COLD SOLVENT DEVELOPMENT OF PMMA: TWO SERIAL STEPS AND THEIR ACTIVATION ENERGIES
Solution key, 30 marks

THE PROBLEM

A film of poly(methyl methacrylate), PMMA, is exposed and then developed in a cold solvent mixture. The conversion x is the number of chain scissions per unit mass divided by its value at a reference dose, so that 0 < x ≤ 1. The dissolution rate R is modelled by two steps in series:

R = D / [1/kD + 1/(kR xⁿ)].

Here D is the solvent fraction of the developer, dimensionless and held at 0.75. The coefficient kD belongs to transport and kR to the release of chains. Both follow Arrhenius laws, kD = AD exp(−ED/kBT) and kR = AR exp(−ER/kBT), with constant prefactors and energies. The exponent n > 0 does not depend on temperature.

The apparent activation energy is defined at fixed x and D as

Eapp = −∂ln R/∂β, with β = 1/(kBT).

The following data were made for this exercise and rounded as measured data are. They refer to T₀ = 273.15 K. The energies come from separate temperature series, reduced to the tangent at T₀.

Point 1: x = 1, R₁ = 1.33 nm/s, E₁ = 0.55 eV
Point 2: x = 1/2, R₂ = 0.828 nm/s, E₂ = 0.70 eV
Point 3: x = 1/4, R₃ = 0.400 nm/s, E₃ = 0.83 eV

Each rate has a relative standard error σR = 1 %, and each energy a standard error σE = 0.01 eV. All six errors are independent, and x and D are taken as free of error.

Tasks: (a) derive Eapp; (b) find n, kD and kR at T₀; (c) find ED and ER from E₁ and E₃; (d) carry the data errors through to the parameters; (e) test the model with E₂, which is not used before.

PART (a): THE APPARENT ACTIVATION ENERGY (6 marks)

Take the reciprocal of the rate law:

1/R = (1/D) [1/kD + 1/(kR xⁿ)].

Since ∂(1/kD)/∂β = ED/kD and ∂(1/kR)/∂β = ER/kR, and since −ln R = ln(1/R),

Eapp = [ED/kD + ER/(kR xⁿ)] / [1/kD + 1/(kR xⁿ)].

Multiplying numerator and denominator by kD kR xⁿ gives

Eapp = (ED kR xⁿ + ER kD) / (kD + kR xⁿ).

Each energy is weighted by the share of its own step in the total resistance 1/R. For x → 0 the release step holds the whole resistance and Eapp → ER. As x grows, Eapp moves towards ED. The conversion ends at x = 1, however, where

Eapp(1) = (ED kR + ER kD) / (kD + kR).

This end value approaches ED if kR ≫ kD. The datum E₁ must therefore not be read as ED.

PART (b): EXPONENT AND RATE COEFFICIENTS (6 marks)

Write y = 1/R, a = 1/(D kD) and b = 1/(D kR). Then y = a + b x⁻ⁿ, and with q = 2ⁿ the three points give

y₁ = a + b, y₂ = a + bq, y₃ = a + bq².

The differences are y₂ − y₁ = b(q − 1) and y₃ − y₂ = bq(q − 1). Hence

q = (y₃ − y₂)/(y₂ − y₁), n = ln q/ln 2,
b = (y₂ − y₁)/(q − 1), a = y₁ − b.

The data yield

y₁ = 0.7519 s/nm, y₂ = 1.208 s/nm, y₃ = 2.500 s/nm,
q = 2.835, n = 1.50,
a = 0.503 s/nm, b = 0.248 s/nm.

With q > 1 and both a and b positive, the solution is admissible. The rate coefficients at T₀ are

kD = 1/(D a) = 2.65 nm/s,
kR = 1/(D b) = 5.37 nm/s.

PART (c): THE TWO ACTIVATION ENERGIES (6 marks)

In the notation of part (b), the result of part (a) reads

y Eapp = a ED + b x⁻ⁿ ER.

Subtract this equation at point 1 from that at point 3. The term a ED cancels, and b(q² − 1) = y₃ − y₁, so

ER = (y₃E₃ − y₁E₁)/(y₃ − y₁).

Neither n nor R₂ enters ER. Point 1 then gives

ED = (y₁E₁ − b ER)/a.

The numerical results are

ER = 0.950 eV, ED = 0.352 eV.

At x = 1 the release step still holds the share b/y₁ = 0.33 of the resistance. This share lifts E₁ above ED by (b/y₁)(ER − ED) = 0.198 eV.

PART (d): HOW THE DATA ERRORS CARRY THROUGH (8 marks)

Let εᵢ be the relative error of Rᵢ. To first order δyᵢ = −yᵢ εᵢ. Independent errors add in squares.

Exponent. From ln q = ln(y₃ − y₂) − ln(y₂ − y₁),

δn = (c₁ε₁ + c₂ε₂ + c₃ε₃)/ln 2,
c₁ = −y₁/(y₂ − y₁),
c₂ = y₂/(y₃ − y₂) + y₂/(y₂ − y₁),
c₃ = −y₃/(y₃ − y₂).

Therefore σn = (σR/ln 2) √(c₁² + c₂² + c₃²) = 0.06.

Rate coefficients. Eliminating q gives a = (y₁y₃ − y₂²)/(y₃ − 2y₂ + y₁). Its differential is

δa = (q² δy₁ − 2q δy₂ + δy₃)/(q − 1)²,

and b = y₁ − a gives

δb = [−(2q − 1) δy₁ + 2q δy₂ − δy₃]/(q − 1)².

Hence

σa = σR √(q⁴y₁² + 4q²y₂² + y₃²)/(q − 1)²,
σb = σR √((2q − 1)²y₁² + 4q²y₂² + y₃²)/(q − 1)².

As kD ∝ 1/a and kR ∝ 1/b, the relative errors are σa/a = 5.6 % for kD and σb/b = 9.7 % for kR.

Release energy. Put Δ = ER − ED. Differentiating ER, and using y₁(ER − E₁) = y₃(ER − E₃) = aΔ, gives

δER = (y₃ δE₃ − y₁ δE₁)/(y₃ − y₁) + g(ε₃ − ε₁), g = aΔ/(y₃ − y₁).

So σ(ER)² = σE² (y₁² + y₃²)/(y₃ − y₁)² + 2g²σR², and σ(ER) = 0.015 eV.

Transport energy. The differential of a ED = y₁E₁ − b ER, with δb = δy₁ − δa, is

a δED = y₁ δE₁ − (ER − E₁) δy₁ − b δER + Δ δa.

Insert δER and δa and collect terms:

δED = r₁ δE₁ + r₃ δE₃ + p₁ε₁ + p₂ε₂ + p₃ε₃,
r₁ = y₁q²/[a(q² − 1)],
r₃ = −y₃/[a(q² − 1)],
p₁ = Δ {q²/(q² − 1) − q²y₁/[a(q − 1)²]},
p₂ = 2qΔ y₂/[a(q − 1)²],
p₃ = −Δ {1/(q² − 1) + y₃/[a(q − 1)²]}.

The values are

r₁ = 1.71, r₃ = -0.71,
p₁ = -1.45 eV, p₂ = 2.42 eV, p₃ = -0.97 eV.

Consequently

σ(ED) = √[(r₁² + r₃²)σE² + (p₁² + p₂² + p₃²)σR²] = 0.035 eV.

ED is less well determined than ER. Of the three rates, R₂ contributes most to the error of ED, although it does not enter ER at all.

The sums c₁ + c₂ + c₃ and p₁ + p₂ + p₃ vanish, and in ER the rate errors enter through ε₃ − ε₁. A common relative error of all three rates, such as a wrong thickness scale, thus leaves n, ED and ER unchanged and rescales kD and kR.

PART (e): TEST WITH THE SIXTH DATUM (4 marks)

Five parameters were found from five data, so E₂ is free to test the model. Replace b x⁻ⁿ by y − a in the equation for y Eapp:

Eapp = ER − aΔ R.

At fixed temperature Eapp is a linear function of R as x varies. Points 1 and 3 fix the line, and at R₂ it predicts

E₂* = E₃ + λ(E₁ − E₃), λ = (R₂ − R₃)/(R₁ − R₃).

This gives λ = 0.460 and E₂* = 0.701 eV. With the slope s = (E₁ − E₃)/(R₁ − R₃), the error of the prediction is

δE₂* = λ δE₁ + (1 − λ) δE₃ + s[R₂ε₂ − λR₁ε₁ − (1 − λ)R₃ε₃].

The variance of E₂ − E₂* also contains that of E₂ itself:

σ² = σE²[1 + λ² + (1 − λ)²] + s²σR²[R₂² + λ²R₁² + (1 − λ)²R₃²].

The difference E₂ − E₂* = -0.001 eV is smaller in magnitude than σ = 0.013 eV. The sixth datum is consistent with the model.

FINAL ANSWER (at T₀, with one standard error)

n = 1.50 ± 0.06
kD = 2.65 ± 0.15 nm/s
kR = 5.37 ± 0.52 nm/s
ED = 0.352 ± 0.035 eV
ER = 0.950 ± 0.015 eV

Eapp lies midway between ER and ED where kR xⁿ = kD, that is, at x = (kD/kR)^(1/n) = 0.63. From there to x = 1 it falls further, to E₁, which remains above the inferred ED.

The apparent activation energy starts at ER for x → 0 and falls steadily with conversion, but at x = 1 it is still well above ED. The curve is Eapp from part (a) at T₀ = 273.15 K, with the values of n, kD, kR, ED and ER found above. It passes through E₁ and E₃ by construction, while E₂, which was not used to find the parameters, also falls close to it.

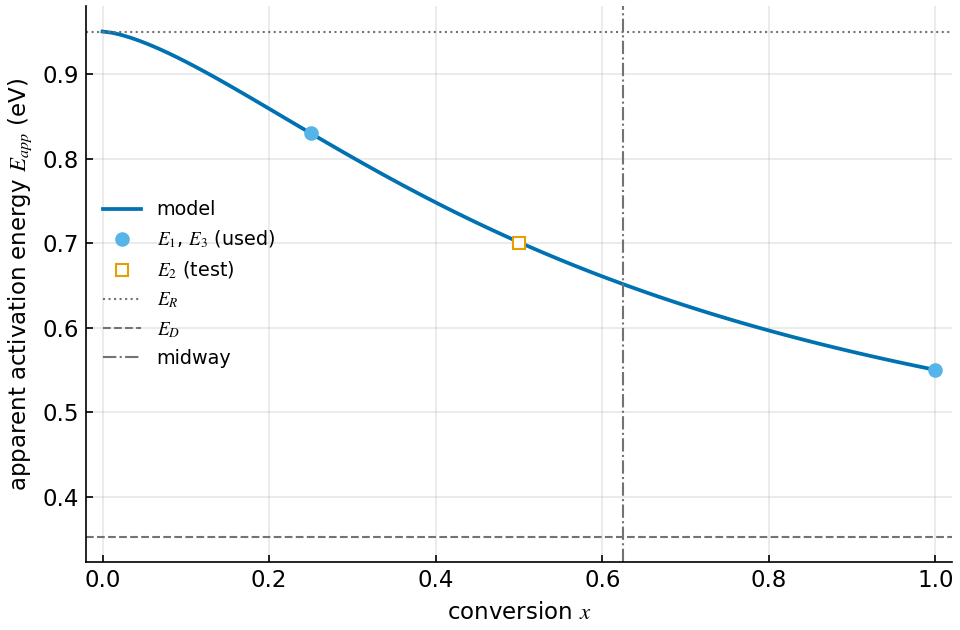

